Dear Ingrid,

A contact calculation samples the transverse wavevector on a finite mesh, and the mesh alters the conductance that the calculation reports. For your Al contact on n-InAs I model the transmission as one Gaussian peak at the zone centre, of width s = 0.15 nm⁻¹. It is sampled on a square mesh of spacing d = 0.3 nm⁻¹ with one mesh point on the peak centre. How does the relative mesh error respond, in sign and in size, when one condition changes and the others stay?

(a) The peak narrows to s = 0.1 nm⁻¹.
(b) The mesh spacing is halved to 0.15 nm⁻¹.
(c) The mesh is shifted by half a step, along both axes or along one.
(d) The peak widens to 0.3 nm⁻¹ along kx and keeps its width along ky.
(e) An insulating interlayer 1 nm thick is inserted between metal and semiconductor.

CONVENTIONS AND MODEL

The wavevector k = (kx, ky) lies in the interface plane and is measured from the zone centre. I work in linear response at zero temperature, with the transmission per spin taken at the Fermi energy:

T(k) = T₀ exp(−k²/(2s²)).

The Landauer conductance per area, with a factor 2 for spin, is

G/A = (2e²/h) ∫ d²k/(2π)² T(k) = (2e²/h) T₀ s²/(2π),

because the Gaussian integrates to 2πs² over the plane. The specific contact resistivity is ρ = A/G. It is a two-terminal quantity, so it includes the ballistic resistance. With an assumed peak height T₀ = 0.5, the model gives ρ = 7.21 × 10⁻⁸ Ω cm².

The mesh replaces ∫ d²k by d² times a sum over mesh points. I define the relative mesh error by

ε = G(mesh)/G − 1.

A positive ε means that the conductance is overestimated. The reported resistivity is then ρ/(1 + ε), which is too small.

The interface Brillouin zone is taken as a square with an assumed side b = 12 nm⁻¹, so the starting mesh has b/d = 40 points per side. The peak lies well inside this zone, and I extend the integral and the sum to the whole plane. The part of the integral outside the zone is at most the fraction 2 erfc(b/(2√2 s)). Even for the widest peak in this letter, that is smaller than the smallest mesh error found below. Where I quote a "full sum", the mesh points of the finite zone have been added directly.

THE RESULT BEHIND ALL FIVE ANSWERS

The Gaussian factorises into a kx part and a ky part, so one dimension is enough at first. Let the mesh points sit at nd + a, where n runs over all integers and a is the offset from the peak centre. The sum

S(a) = d Σₙ exp(−(nd + a)²/(2s²))

does not change when a grows by d. It therefore has a Fourier series in a with period d. In the coefficient of order m, the integral over one period and the sum over n join into one integral over the whole line:

cₘ = ∫ dx exp(−x²/(2s²)) exp(−2πimx/d) = √(2π) s exp(−2π²m²s²/d²).

The m = 0 coefficient is the true integral, √(2π) s. Dividing by it and writing

q = exp(−2π²s²/d²),

I obtain the ratio of mesh sum to integral in one dimension:

R(a) = 1 + 2q cos(2πa/d) + 2q⁴ cos(4πa/d) + 2q⁹ cos(6πa/d) + …

In two dimensions the ratio is the product of one such factor for each axis. With a mesh point on the peak centre both offsets vanish, every cosine equals 1, and

1 + ε = (1 + 2q + 2q⁴ + …)²,
ε = 4q + 4q² + 4q⁴ + …

Every term is positive, so the centred mesh overestimates the conductance. For small q the first term gives the working rule

ε ≈ 4 exp(−2π²s²/d²),

and the next term corrects it by the relative amount q.

The series also explains the sign. A wave in k whose period is d has the same value at every mesh point, so the mesh counts it as a constant. The Gaussian contains such a wave along each axis, with its crest at the peak centre. A mesh that sits on the crests adds the wave to the conductance, although its true integral is zero.

For the starting contact, q = 0.00719. The working rule gives ε = 2.88 %, and the full sum gives 2.90 %. The reported resistivity is 7.01 × 10⁻⁸ Ω cm² instead of 7.21 × 10⁻⁸ Ω cm².

(a) THE PEAK NARROWS

Reasoning. A narrower peak in k has a broader Fourier transform, so it contains more of the wave with period d. The error stays positive and grows. For a small change the working rule gives

d ln ε / d ln s = −4π²s²/d²,

which is −9.87 at the starting point. To first order, narrowing the peak by 1 % raises the error by 9.87 % of its own value.

The step from 0.15 to 0.1 nm⁻¹ is too large for that slope. The slope scales with s² and weakens along the way, so holding it fixed must overestimate the growth. The exponent itself has to be re-evaluated: it shrinks by the factor (s′/s)² = 4/9.

Calculation. The new value is q = 0.112. The working rule gives ε = 44.6 %, which is 15.5 times the starting value. A fixed slope would have predicted a factor of 54.7. Since q is no longer small, the term 4q² counts as well, and the full sum gives ε = 49.7 %.

(b) THE SPACING IS HALVED

Reasoning. The spacing enters through 1/d², so halving it multiplies the exponent by 4. Then q becomes q⁴, and the error falls from 4q to 4q⁴, that is, by the factor q³. The sign stays positive because a mesh point still sits on the peak centre. The price is four times as many mesh points.

Calculation. The working rule gives ε = 1.07 × 10⁻⁸ as a fraction, and the full sum gives 1.07 × 10⁻⁸. The error has fallen by the factor 3.72 × 10⁻⁷.

An error proportional to d² would have fallen by a factor of 4 for the same refinement. The exponential law comes from the Gaussian shape, whose Fourier transform is again a Gaussian.

(c) THE MESH IS SHIFTED

Reasoning. The contact is the same and the number of points is the same, but the offset a is now d/2. In R(a) the first cosine becomes −1 and the second becomes +1. The mesh sits in the troughs of the wave that it cannot resolve.

With the shift along both axes,

1 + ε = (1 − 2q + 2q⁴ − …)²,
ε ≈ −4q + 4q².

The error keeps nearly its size and reverses its sign. With the shift along one axis, the two first-order terms cancel:

1 + ε = (1 + 2q + 2q⁴ + …)(1 − 2q + 2q⁴ − …),
ε ≈ −4q².

The error is again negative, but it is smaller than the starting error by the factor q.

The centred mesh is compared with the two shifted meshes in the plot of ε against the spacing d, with the peak width held at s = 0.15 nm⁻¹. As the mesh coarsens, the centred mesh and the one shifted along both axes err by nearly equal amounts in opposite directions, while the mesh shifted along one axis stays close to zero error.

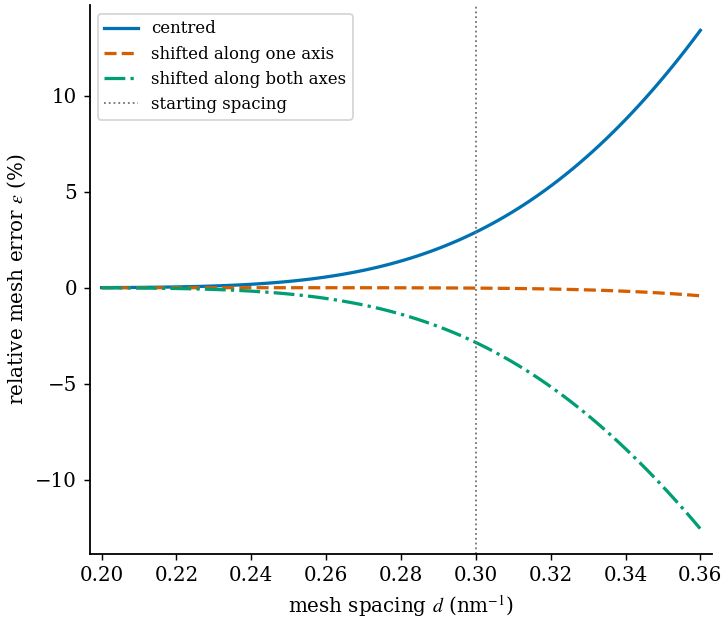

Calculation. For the shift along both axes the full sum gives ε = −2.86 %. For the shift along one axis it gives −0.0207 %.

The two meshes with errors near +4q and −4q can also be combined. Averaging their conductances gives an error of 4q² to leading order, here 0.0207 %. Geometry gives the same answer. The points of both meshes together form a square mesh turned by 45° with spacing d/√2. The peak is isotropic, so the turn has no effect, and the smaller spacing doubles the exponent and turns q into q².

(d) THE PEAK WIDENS ALONG ONE AXIS

Reasoning. Each axis now has its own q. To leading order,

ε ≈ 2 exp(−2π²sx²/d²) + 2 exp(−2π²sy²/d²).

Doubling sx turns the first exponential into q⁴ and leaves the second at q. The error therefore stays positive and drops to about half. Widening along kx cannot remove the part that comes from ky, so the narrow direction sets the remaining error.

Calculation. The formula gives ε = 1.44 %, and the full sum gives 1.44 %, compared with 2.90 % at the start. Had both widths been doubled, the error would have been 4q⁴, the value found in (b), because s and d enter through their ratio.

(e) AN INTERLAYER IS INSERTED

Reasoning. I describe the interlayer by a parabolic, isotropic band centred at k = 0, conserve k across it, and use the WKB form without multiple reflections. An electron with wavevector k decays in it as exp(−z√(κ² + k²)), where κ = 5 nm⁻¹ is an assumed decay constant. For an interlayer of thickness w the transmission gains the factor

exp(−2w√(κ² + k²)) ≈ exp(−2wκ) exp(−wk²/κ),

where the root has been expanded to second order in k. The first factor lowers the whole peak. It multiplies the mesh sum and the integral alike, so it drops out of ε. The second factor narrows the peak:

1/s′² = 1/s² + 2w/κ.

The error must therefore rise, as in (a). For a small narrowing, δs/s = −ws²/κ, and the slope from (a) predicts a relative rise of 4π²s⁴w/(κd²), here 4.44 %. The conductance responds strongly and its relative mesh error responds weakly.

Calculation. The new width is s′ = 0.1493 nm⁻¹. The working rule gives an error 1.045 times the starting one, and the full sum gives ε = 3.03 %. Over the same step the true conductance falls to the fraction 4.50 × 10⁻⁵ of its starting value.

WHAT THE MESH DOES TO A COMPARISON

Suppose you compare two contacts calculated on the same mesh, with errors ε before the change and ε′ after it. The reported conductance ratio is

(G′/G)(mesh) = (G′/G) × (1 + ε′)/(1 + ε).

The mesh error cancels from the ratio when ε′ = ε. Three of your changes alter both the contact and the error.

Narrowing the peak, case (a): the true conductance falls to 0.444 of its starting value, since G is proportional to s². The mesh reports 0.646. In terms of resistivity, the true rise is a factor of 2.25 and the reported rise is a factor of 1.55. The mesh hides part of the response because the error grows while the conductance falls.

Widening along kx, case (d): the true conductance rises by the factor 2, since G is proportional to sx sy. The mesh reports a factor of 1.97. The response is again understated, this time because the error shrinks while the conductance grows.

Inserting the interlayer, case (e): the correction factor (1 + ε′)/(1 + ε) is 1.0013. The reported fall in conductance is too small by this factor.

In cases (b) and (c) the contact itself does not change, so any change in the reported conductance comes from the mesh. Halving the spacing changes the reported value by the factor 0.9718, and shifting the starting mesh along both axes changes it by the factor 0.9441.

CHOOSING THE SPACING BEFORE THE RUN

The working rule can be solved for the spacing that keeps the error at a chosen tolerance δ:

d = πs √(2/ln(4/δ)).

For δ = 1 % and s = 0.15 nm⁻¹ this gives d = 0.272 nm⁻¹. In the assumed zone the smallest whole number of points per side that meets the tolerance is 45.

The allowed spacing is proportional to s. For the narrowed peak of case (a) it shrinks to 0.182 nm⁻¹, and 67 points per side are needed. The peak height T₀ does not appear in the formula. Two contacts whose resistivities differ through T₀ alone need the same mesh, and a contact with a narrower peak needs a finer one.

With best wishes,
Tomas